Loss in a linearly chirped grating: what the Landau–Zener reflectivity assumes

A grating whose local Bragg condition sweeps through resonance reflects the fraction 1 − exp(−πκ²/|dδ/dz|) of the incident power, provided that the guide is lossless. In a long spiral the light travels to the resonance and back, and absorption or scattering acts on the whole path. The correction follows from the same coupled-mode solution, evaluated at a complex position.

1. Conventions and the lossless result

Let z be the arc length along the spiral, with the resonance at z = 0, the input at z = −L₁ and the far end at z = L₂. The total length is L = L₁ + L₂. The guide carries one mode in each direction, the time factor is exp(−iωt), and the bends are taken to leave the mode parameters unchanged. With Λ(z) the local period, the forward and backward fields have the carriers exp(±i∫π dz/Λ) and the power-normalised envelopes A and B. For a real, constant coupling κ they obey

A′ = iδA + iκB,
B′ = −iδB − iκA,
δ(z) = β − π/Λ(z) = γz.

Here γ = dδ/dz = πΛ′/Λ², evaluated at the resonance, and γ > 0 for the moment. No light enters from the far end, so B(L₂) = 0. The reflectivity and transmissivity are R = |B(−L₁)/A(−L₁)|² and T = |A(L₂)/A(−L₁)|².

Differentiating the first equation and eliminating B gives

A″ + (γ²z² − κ² − iγ)A = 0.

Set μ = κ²/(2γ), ν = −iμ and w = √(2γ) exp(−iπ/4) z. The solution whose backward wave vanishes at z → +∞ is

A = D_ν(w),
B = −√μ exp(−iπ/4) D_{ν−1}(w),

where D_ν is the parabolic cylinder function. Its forward-wave part at large |w| is w^ν exp(−w²/4), for arg w from −π/4 (z > 0) to 3π/4 (z < 0). At arg w = 3π/4 a second term, proportional to w^(−ν−1) exp(w²/4), appears in D_ν. It is smaller by a factor of order 1/|w| and drops out of A in the limit of distant ends.

On both half-axes exp(−w²/4) has modulus 1, while |w^ν| = exp(μ arg w). The argument differs by π between the two sides, so |A|² is larger on the input side by exp(2πμ). Hence

T₀ = exp(−πκ²/γ).

The subscript 0 marks the lossless guide. For real δ the coupled equations conserve |A|² − |B|², so R₀ = 1 − T₀ and

R₀ = 1 − exp(−πκ²/γ).

2. Where the assumption enters

Let a be the power attenuation coefficient, so that an uncoupled wave loses power as exp(−a × distance) in either direction. Take a uniform along the guide, and keep κ real. Then β acquires the imaginary part a/2, and

δ(z) = γz + ia/2.

The net power flux now obeys

d(|A|² − |B|²)/dz = −a(|A|² + |B|²).

The step R = 1 − T therefore fails. A second use of the assumption is less visible: the phase factors exp(±iγz²/2) had modulus 1 because δ was real, and that property is lost as well.

3. Loss as a displacement into the complex plane

The complex detuning can be written as

δ = γζ, with ζ = z + is and s = a/(2γ).

Since dζ = dz, the lossy equations are the lossless ones with z replaced by ζ. Their solutions are entire functions of position, so the solution found above remains valid when it is evaluated at ζ.

Far on the input side its leading forms are

A = a₁ exp(iγζ²/2) (−ζ)^(−iμ),
B = b₁ exp(−iγζ²/2) (−ζ)^(iμ).

For real ζ every factor multiplying a₁ and b₁ has modulus 1. The lossless result therefore fixes |b₁/a₁|² = R₀, and these constants do not change when ζ becomes complex.

At the input, ζ = −L₁ + is. The ratio B/A contains exp(−iγζ²), whose exponent has the real part

Re(−iγζ²) = −2γsL₁ = −aL₁.

The remaining factor (−ζ)^(2iμ) has modulus exp[2μ arctan(s/L₁)]. Now let √γ L₁ and √γ L₂ tend to infinity with κ²/γ, aL₁ and aL₂ held fixed. Then s/L₁ = aL₁/(2γL₁²) tends to zero, this modulus tends to 1, and

R = [1 − exp(−πκ²/γ)] exp(−2aL₁).

The same substitution in A at the two ends gives

T = exp(−πκ²/γ) exp(−aL).

To first order in the loss,

R − R₀ = −2aL₁R₀.

The relative correction −2aL₁ contains neither κ nor γ. In this limit the exponent πκ²/γ is unchanged by the loss, and the reflected light is attenuated as if it had turned round at the point δ = 0 of the lossless grating.

Had the relation R = 1 − T been kept with the lossy T, it would have given R₀ + aLT₀ to first order. That is an increase, so the correction has the wrong sign.

4. A check by power balance

Integrating the flux equation for unit input power gives

1 − R − T = a ∫ (|A|² + |B|²) dz,

with the integral taken from −L₁ to L₂. To first order in a, the lossless intensities may be used on the right. Their leading values are |A|² = 1 and |B|² = R₀ before the resonance, and |A|² = T₀ and |B|² = 0 behind it. The absorbed fraction is thus

a[L₁(1 + R₀) + L₂T₀].

The results of section 3 give 2aL₁R₀ + aLT₀ for the same quantity. With R₀ + T₀ = 1 the two expressions are identical.

5. Size of the correction in a spiral grating

Consider a model of a silicon nitride spiral grating. All its parameters are assumed, and the numbers that follow belong to the model:

- distance from either end to the resonance: L₁ = L₂ = 5 cm
- period at the resonance: Λ = 500 nm
- increase of the period from input to far end: 2.5 nm
- coupling coefficient: κ = 4 cm⁻¹
- power attenuation coefficient: a = 0.01 cm⁻¹, or 0.0434 dB/cm

With Λ′ equal to the period increase divided by L, the chirp rate is γ = 31.4 cm⁻². The Landau–Zener exponent is πκ²/γ = 1.60, and the lossless reflectivity is R₀ = 0.798.

The round-trip attenuation exponent is 2aL₁ = 0.100. The first correction is therefore

R − R₀ = −0.0798,

which lowers the reflectivity to 0.718. The full exponential gives R = 0.722. The unjustified estimate 1 − T, with the lossy T, would give 0.817.

These values rest on the limit of distant ends. The model can also be solved with both ends in place. Let x = √γ ζ and k = κ/√γ, let M be Kummer's confluent hypergeometric function, and define

P(x) = exp(ix²/2) M(iμ/2, 1/2, −ix²),
Q(x) = x exp(ix²/2) M(1/2 + iμ/2, 3/2, −ix²).

Let P̃ and Q̃ be the functions obtained by replacing i by −i in these formulas while leaving x unchanged. Two independent solutions (A, B) are (P, −ikQ̃) and (ikQ, P̃). With the subscripts 1 and 2 for the input and the far end, the condition B = 0 at the far end selects the combination that gives

R = k² |P̃₁Q̃₂ − Q̃₁P̃₂|² / |P₁P̃₂ − k²Q₁Q̃₂|²,
T = 1 / |P₁P̃₂ − k²Q₁Q̃₂|².

For the assumed parameters this yields R = 0.719 with loss and 0.795 without it. The change caused by loss is −0.0762, to be compared with −0.0759 from the exponential formula and −0.0798 from its first-order term.

The step R = 1 − T, which fails in a lossy guide, is compared here with the two-ended solution, the exponential formula and its first-order form as a varies, with L₁ = L₂ = 5 cm, κ = 4 cm⁻¹ and γ = 31.4 cm⁻² held fixed. The estimate 1 − T rises with the loss, while the other three curves fall. The exponential formula stays close to the two-ended solution, and the first-order line drops increasingly below both.

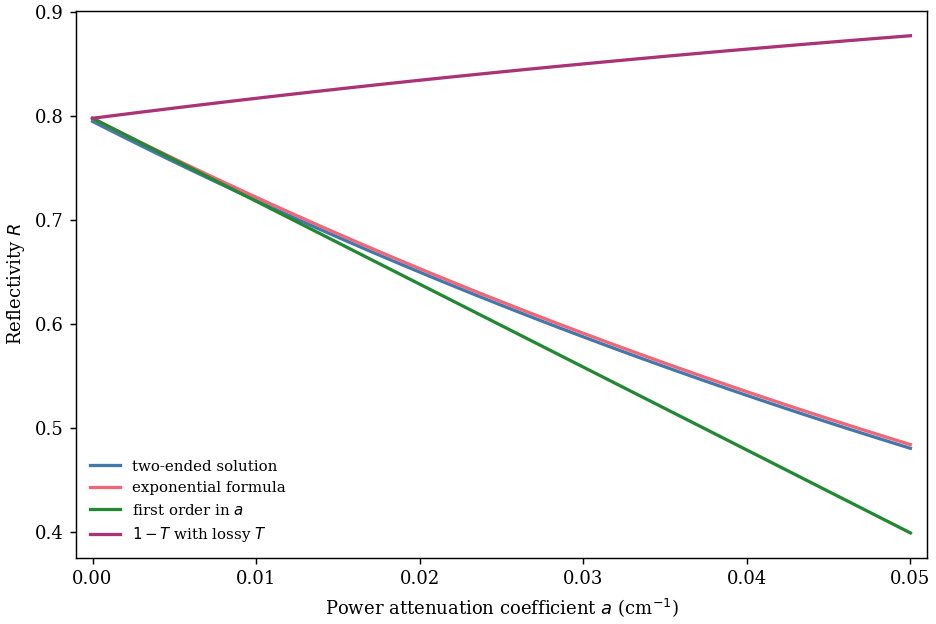

The formula can be tested closer to its limit. Raising √γ L₁ = √γ L₂ from 28.0 to 400, with κ²/γ and aL₁ unchanged, gives R = 0.7227 from the two-ended solution. The formula gives 0.7222.

6. A slope across the reflection band

Suppose that the optical frequency changes so that β shifts by Δβ, while κ, a and γ stay fixed. The resonance moves to z = −Δβ/γ, and its distance from the input becomes d = L₁ − Δβ/γ. As long as both ends remain far from resonance, the lossless R₀ is independent of Δβ. With loss,

R = R₀ exp(−2ad),
d(ln R)/d(Δβ) = 2a/γ.

A flat reflection band thus acquires a slope.

For light injected at the other end, reverse z and exchange A and B. This turns δ = γz + ia/2 into −γz + ia/2. Complex conjugation of the equations, together with a change of sign of B, then restores γz + ia/2 and leaves |B/A| unchanged. The formulas for R and T in section 3 therefore hold for either sign of the chirp with γ replaced by |γ|, and the relevant distance is the one from the end actually used. The resonance position −Δβ/γ and the slope 2a/γ keep the signed γ. Reflection from the far end is R₀ exp[−2a(L − d)].

For the model grating:

d (cm) | R from the input end | R from the far end | T
2.50 | 0.759 | 0.687 | 0.183
5 | 0.722 | 0.722 | 0.183
7.50 | 0.687 | 0.759 | 0.183

The transmission does not depend on d, because transmitted light crosses the full length L wherever the resonance lies. The two reflectivities differ by the factor exp[2a(L − 2d)] and coincide when the resonance is at the midpoint. Reversing the chirp of a lossy grating therefore exchanges the loss slopes of its two reflection bands, while R₀ and T₀ remain the same.